# Height and bending strain of a pop-up ribbon

## Statement

A thin, inextensible ribbon bridges two islands. It is clamped flat at $x=\pm b$ and debonded in between, so its free span is $2b$. Its length between the clamps is $2b+q$, with excess length $q>0$. If the ribbon is shallow and takes the shape of least bending energy, it forms the cosine arch

$$w(x)=\frac A2\left(1+\cos\frac{\pi x}{b}\right),\qquad A=\frac2\pi\sqrt{2bq},$$

where $w$ is the upward deflection and $A$ the height at the centre. The largest bending strain, reached at the faces of a ribbon of total thickness $h$, is

$$\varepsilon=\frac{\pi^2hA}{4b^2}=\frac{\pi h}{b}\sqrt{\frac{q}{2b}}.$$

**Premises.**

- The excess length is taken to second order in the slope $w'$, and the curvature to first order.
- The bending stiffness $D$ (moment per curvature) is constant along the ribbon.
- The layers are linearly elastic and perfectly bonded, and plane cross-sections stay plane.
- The stack is symmetric: a gold film of thickness $t$ lies between two equal polyimide layers. The neutral plane is therefore the midplane.
- Gravity and adhesion forces over the debonded span are left out.

Strain is positive in tension, and $z$ is measured upward from the midplane, so the bending strain is $-z\,w''$.

## Smallest model: two modes

With a single mode, the excess length fixes the amplitude and no choice of shape remains. Two modes leave one freedom, which the energy can decide. Take

$$w=a_1\,\frac{1+\cos\theta}{2}+a_2\,\frac{1-\cos2\theta}{2},\qquad \theta=\frac{\pi x}{b}.$$

Both modes have zero deflection and zero slope at $x=\pm b$. The derivatives are

$$w'=-\frac{\pi}{2b}\left(a_1\sin\theta-2a_2\sin2\theta\right),\qquad
w''=-\frac{\pi^2}{2b^2}\left(a_1\cos\theta-4a_2\cos2\theta\right).$$

The cross terms integrate to zero over the span, and each squared sine or cosine integrates to $b$. The excess length and the bending energy are therefore

$$q=\frac12\int_{-b}^{b}w'^2\,dx=\frac{\pi^2}{8b}\left(a_1^2+4a_2^2\right),$$

$$U=\frac D2\int_{-b}^{b}w''^2\,dx=\frac{\pi^4D}{8b^3}\left(a_1^2+16a_2^2\right).$$

Eliminating $a_1^2$ at fixed $q$ gives

$$U=\frac{\pi^2Dq}{b^2}+\frac{3\pi^4D}{2b^3}\,a_2^2 .$$

The minimum lies at $a_2=0$. The constraint then gives $a_1^2=8bq/\pi^2$, and the upward root is $a_1=A=(2/\pi)\sqrt{2bq}$. The two-mode model thus reproduces the stated height without a remainder.

Let $s=4a_2^2/(a_1^2+4a_2^2)$ be the share of the excess length stored in the second mode. Then

$$w(0)=A\sqrt{1-s},\qquad \frac{U}{U_{\min}}=1+3s,$$

where the root $a_1\ge0$ is taken and $U_{\min}=\pi^2Dq/b^2$.

## Numbers for a gold–polyimide bridge

The model bridge has these given dimensions: span $2b=$ 200 µm, excess length $q=$ 2 µm, total thickness $h=$ 5 µm and gold thickness $t=$ 0.2 µm. At this fixed $q$, the two-mode model gives:

| Share $s$ | Central height (µm) | $U/U_{\min}$ |
|---|---:|---:|
| 0 | 12.7 | 1 |
| 1/4 | 11.0 | 7/4 |
| 1 | 0 | 4 |

The first row is the equilibrium arch. Its peak strain at the polyimide faces is 1.57 %. The gold faces lie at $z=\pm t/2$, so the peak bending strain in the gold is

$$\varepsilon_{\mathrm{Au}}=\frac th\,\varepsilon=\frac{\pi^2tA}{4b^2},$$

which is 0.0628 %. The stiffness $D$ has cancelled from the height and from both strains, so no elastic constant enters these numbers.

## Proof for all clamped shapes

Now admit every clamped shape with finite bending energy, and write $s_w=w'$ for its slope. Since $w(b)=w(-b)=0$, the mean of $s_w$ over the span is zero. Since $s_w(b)=s_w(-b)=0$, the slope continues periodically without a jump. Its Fourier series is

$$s_w=\sum_{n\ge1}\left(c_n\cos n\theta+d_n\sin n\theta\right).$$

Parseval's theorem, applied to $s_w$ and to its square-integrable derivative, gives

$$\int_{-b}^{b}s_w^2\,dx=b\sum_{n\ge1}(c_n^2+d_n^2),\qquad
\int_{-b}^{b}s_w'^2\,dx=\frac{\pi^2}{b}\sum_{n\ge1}n^2(c_n^2+d_n^2).$$

Because $n^2\ge1$, and because the first integral equals $2q$,

$$U=\frac D2\int_{-b}^{b}s_w'^2\,dx\ \ge\ \frac{\pi^2D}{2b^2}\int_{-b}^{b}s_w^2\,dx=\frac{\pi^2Dq}{b^2}.$$

Equality requires all terms with $n>1$ to vanish. The condition $s_w(b)=-c_1=0$ then removes the cosine, leaving $s_w=d_1\sin\theta$. Integration with $w(b)=0$ yields the cosine arch, and the excess length fixes its height up to sign. The upward arch satisfies $w\ge0$, so it also remains the minimum when a flat substrate forbids downward deflection.

**Comparison.** The general minimum energy equals that of the two-mode model, and so do the shape and the height. Adding further modes changes none of them. As a trial shape outside the two-mode family, take $w\propto(1-x^2/b^2)^2$. It gives

$$b^2\,\frac{\int w''^2dx}{\int w'^2dx}=\frac{21}{2},$$

against the minimum $\pi^2=$ 9.870. At equal $q$ its bending energy is therefore higher by the factor 1.064.

## Peak strain

For the equilibrium arch,

$$w''=-\frac{\pi^2A}{2b^2}\cos\frac{\pi x}{b}.$$

Its magnitude is largest at the centre and at the two clamps, where it equals $\pi^2A/(2b^2)$. Multiplication by the distance $h/2$ from the neutral plane gives $\varepsilon=\pi^2hA/(4b^2)$. At the centre the upper face is in tension; at the clamps the lower face is. Inserting $A$ gives the second form of $\varepsilon$ in the statement.

## Check of the shallow-arch premise

The steepest slope of the arch is $m=\pi A/(2b)=\sqrt{2q/b}$, here 0.200. For $y\ge0$,

$$\frac y2-\frac{y^2}{8}\le\sqrt{1+y}-1\le\frac y2 .$$

Setting $y=w'^2$ and integrating over the span bounds the excess length $q_{\mathrm{arc}}$ computed from the full arc length of the same arch:

$$q\left(1-\frac{3q}{8b}\right)\le q_{\mathrm{arc}}\le q .$$

For the bridge above, numerical integration gives $q_{\mathrm{arc}}=$ 1.985 µm, which lies between the bounds 1.985 µm and 2 µm.

## Choosing the span

At fixed $q$ and $h$, the peak strain falls as $b^{-3/2}$. A strain limit $\varepsilon_{\max}$ therefore sets the smallest half-span

$$b_{\min}=\left(\frac{\pi^2h^2q}{2\varepsilon_{\max}^2}\right)^{1/3}.$$

For a prescribed design limit of 1 % at the polyimide faces, with the same $q$ and $h$, the debonded span must be at least $2b_{\min}=$ 270 µm.

The peak strain falls ever more gently as the debonded span grows. The curves show $\varepsilon$ at the polyimide faces against $2b$ for excess lengths of 1, 2 and 4 µm, with the total thickness held at $h=$ 5 µm. A larger excess length moves the crossing with the 1 % limit to a longer span.

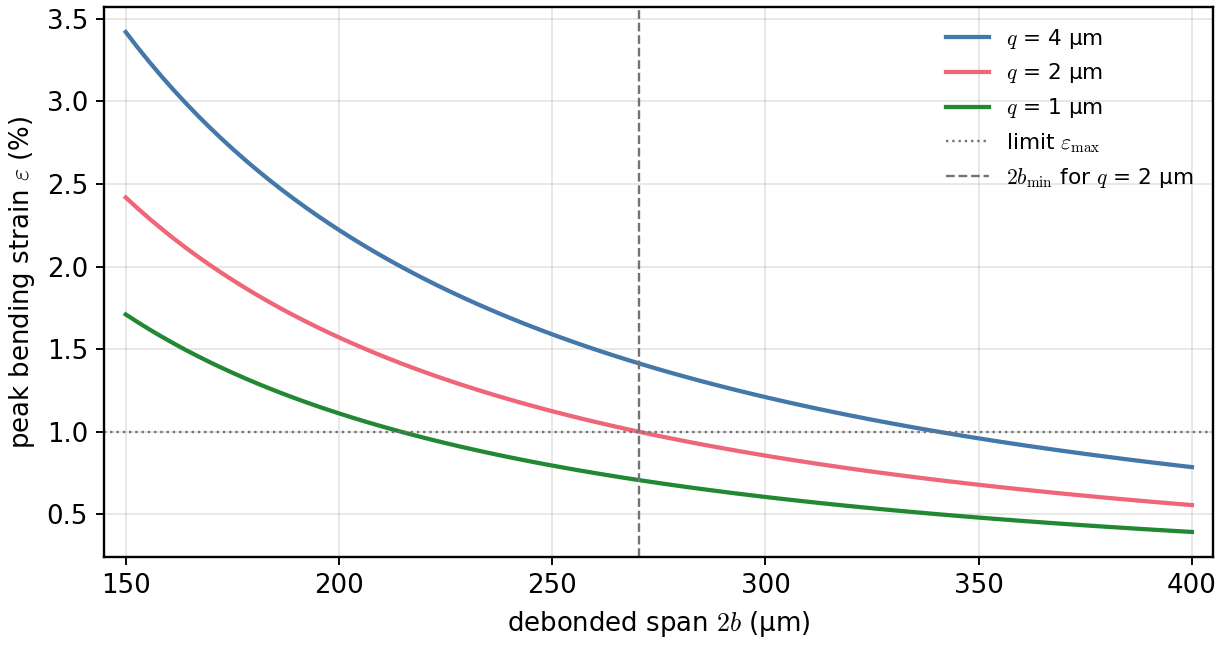

